Dear colleague,

You want to judge a new wafer by its distance to the k-th nearest wafer in a healthy reference set. The law below tells you how that distance is distributed, in the limit of a large reference set, when the new wafer lies at a point where the reference density is f(x).

PREMISES AND CONVENTIONS

Each wafer is a vector of p scaled, dimensionless sensor readings, and distance is Euclidean. I assume four things.

(a) The reference readings X_1, …, X_n are independent and share one probability density f.
(b) The new reading x is a fixed point and is not a member of the reference set. Probabilities refer to redrawing the reference set while x stays put.
(c) f is continuous at x, and f(x) > 0.
(d) The readings are bounded, so that every reference reading lies within some finite distance L of x.

Let R_k be the distance from x to its k-th nearest reference wafer, and V_p the volume of the unit ball in p dimensions. With k, p, x and f held fixed, I shall show that as n → ∞

  Y_n = n f(x) V_p R_k^p → Gamma(k,1) in distribution,

where Gamma(k,1) has density t^(k−1) e^(−t) / Γ(k) for t > 0, and that

  [n f(x) V_p]^(1/p) E[R_k] → Γ(k + 1/p) / Γ(k).

STEP 1: THE VOLUME OF THE BALL

Integrate e^(−|y|²) over all of p-dimensional space. As a product of p one-dimensional integrals it gives π^(p/2). In shells of volume p V_p r^(p−1) dr it gives

  p V_p ∫₀^∞ r^(p−1) e^(−r²) dr = V_p (p/2) Γ(p/2) = V_p Γ(p/2 + 1).

Hence V_p = π^(p/2) / Γ(p/2 + 1).

STEP 2: TURN DISTANCES INTO UNIFORM VARIABLES

Let G(r) be the probability that one reference wafer falls within distance r of x. It is the integral of f over the ball of radius r about x. A spherical surface has zero volume, so G is continuous. By the probability integral transform, the variables U_i = G(|X_i − x|) are therefore independent and uniform on (0,1).

Since G never decreases, it preserves order. The k-th smallest of the U_i is thus

  U_(k) = G(R_k).

For U_(k) to lie in a small interval du at u, one of the n variables must lie there, k − 1 below it and n − k above it. Counting the assignments gives the density

  n! / [(k−1)! (n−k)!] · u^(k−1) (1−u)^(n−k), 0 < u < 1.

This is a beta density, and the beta integral gives its first two moments:

  E[U_(k)] = k/(n+1),  E[U_(k)²] = k(k+1)/[(n+1)(n+2)].

STEP 3: MAGNIFY BY n

Put T_n = n U_(k). Substituting u = t/n and du = dt/n gives the density of T_n for 0 < t < n:

  [n! / ((n−k)! n^k)] · t^(k−1) (1 − t/n)^(n−k) / (k−1)!

The square bracket equals the product of (1 − j/n) over j = 0, …, k−1, which tends to 1. The factor (1 − t/n)^(n−k) tends to e^(−t). The density therefore converges at each t > 0 to t^(k−1) e^(−t) / (k−1)!, which is the Gamma(k,1) density. By Scheffé's theorem, pointwise convergence of densities to a density implies convergence in distribution, so T_n → Gamma(k,1).

The value t of T_n is varied in the figure, which shows the density of T_n at fixed k = 5 for n = 20 and n = 60, together with the Gamma(k,1) density. As n grows, the peak becomes lower and the right-hand tail rises, and the curve approaches the limit.

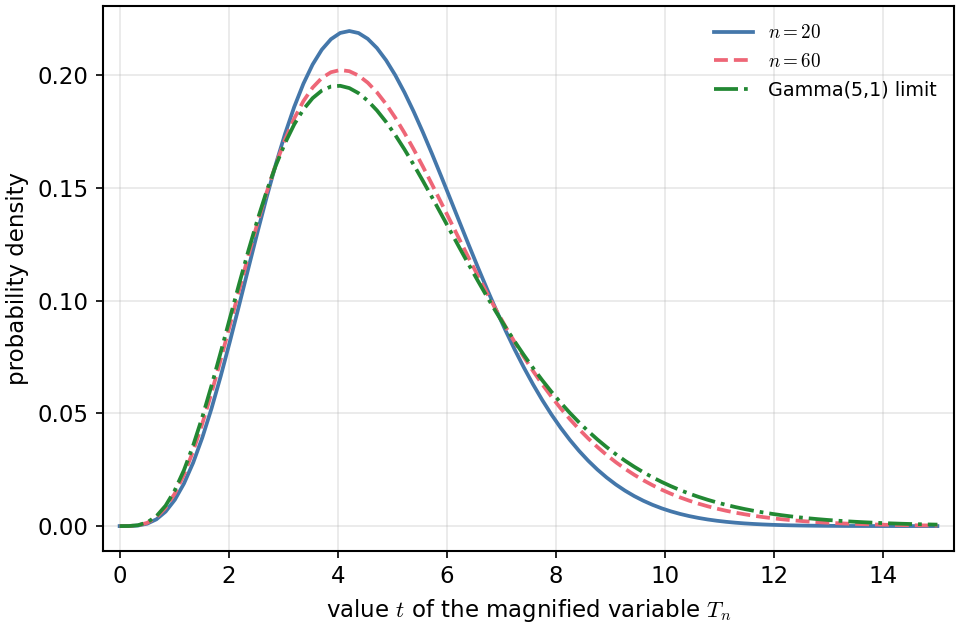

STEP 4: FROM PROBABILITY BACK TO DISTANCE

The ratio G(r) / (V_p r^p) is the average of f over the ball of radius r. It lies between the infimum and the supremum of f on that ball, and by continuity at x both tend to f(x) as r → 0. Therefore

  q(r) = f(x) V_p r^p / G(r) → 1 as r → 0.

To use this I must show that R_k shrinks. By continuity there is a radius r₀ ≤ L within which f ≥ f(x)/2. For r ≤ r₀ this gives G(r) ≥ ½ f(x) V_p r^p. For r₀ < r ≤ L, monotonicity gives G(r) ≥ G(r₀) ≥ ½ f(x) V_p r₀^p, and r/L ≤ 1. Both cases are covered by

  G(r) ≥ c r^p for 0 ≤ r ≤ L, with c = ½ f(x) V_p (r₀/L)^p.

Setting r = R_k yields c R_k^p ≤ U_(k). For any ε > 0, Markov's inequality then gives

  P(R_k > ε) ≤ E[U_(k)] / (c ε^p) = k / [(n+1) c ε^p] → 0.

So R_k → 0 in probability, and hence q(R_k) → 1 in probability. The definitions give the identity

  Y_n = n f(x) V_p R_k^p = q(R_k) · n G(R_k) = q(R_k) T_n.

The first factor tends to 1 in probability and the second to Gamma(k,1) in distribution. Slutsky's theorem gives Y_n → Gamma(k,1), which is the distance law.

STEP 5: THE MEAN DISTANCE

Convergence in distribution does not by itself carry means along, so a bound is needed. From c R_k^p ≤ U_(k) we have Y_n ≤ [f(x) V_p / c] T_n. Step 2 gives

  E[T_n²] = n² k(k+1) / [(n+1)(n+2)] < k(k+1),

so E[Y_n²] stays bounded as n grows. Now Y_n² is the power 2p of Y_n^(1/p), and 2p > 1. The variables Y_n^(1/p) are therefore uniformly integrable, and their means converge to the mean of the limit:

  E[Y_n^(1/p)] → ∫₀^∞ t^(1/p) t^(k−1) e^(−t) dt / Γ(k) = Γ(k + 1/p) / Γ(k).

Since Y_n^(1/p) = [n f(x) V_p]^(1/p) R_k, the leading form of the mean for large n is

  E[R_k] ≈ [n f(x) V_p]^(−1/p) Γ(k + 1/p) / Γ(k).

At fixed n, k and p the leading mean varies as f(x)^(−1/p), so a wafer at a point where the reference density is 2^p times lower has twice the leading mean distance.

STEP 6: AN ALARM LIMIT

Consider S(t) = e^(−t) Σ t^j / j!, summed over j = 0, …, k−1. On differentiation the terms cancel in pairs and leave S′(t) = −t^(k−1) e^(−t) / (k−1)!. Since S vanishes at infinity, S(t) is the probability that a Gamma(k,1) variable exceeds t. Choose t_α so that S(t_α) = α, and set

  r_α = [t_α / (n f(x) V_p)]^(1/p).

The event R_k > r_α is the event Y_n > t_α, so its probability tends to α.

ILLUSTRATION: PECVD WAFERS

Take n = 2000 reference wafers from plasma-enhanced chemical vapour deposition, p = 5 scaled sensors and k = 5. The density is an assumed model: the five readings are independent, and each is uniform on (−√3, √3), which gives mean 0 and variance 1. The new wafer sits at the centre, x = 0. All premises hold, with L = √15 the distance to a corner. The numbers below belong to this model.

The density at the centre is f = (2√3)^(−5) = 0.00200 per unit scaled volume, and V_5 = 8π²/15 = 5.264. Then

  n f V_5 = 21.10,
  Γ(5 + 1/5) / Γ(5) = 1.357,
  E[R_5] ≈ 0.737631.

This can be tested at finite n. For r ≤ √3 the ball lies inside the cube, so G(r) = f V_5 r^5 there. The event R_5 > r means that fewer than five wafers lie within r, which has the binomial probability

  P(R_5 > r) = Σ C(n,j) G(r)^j [1 − G(r)]^(n−j), summed over j = 0, …, 4.

The mean of R_5 is the integral of this probability over r. From 0 to √3 the integral is 0.737587. The part beyond √3 is at most (√15 − √3) P(R_5 > √3), which is below 1 × 10⁻¹². The relative difference between the leading formula and the finite-n mean is thus 6.0 × 10⁻⁵.

For a chosen exceedance probability α = 0.01, the condition S(t_α) = α gives t_α = 11.60, and the alarm limit is r_α = 0.887. At that limit the binomial sum gives an exceedance probability of 0.00985 for n = 2000. For a reading at the centre of this model, you would therefore expect a fifth-neighbour distance of about 0.74 and set the alarm at 0.89, both in units of one sensor standard deviation.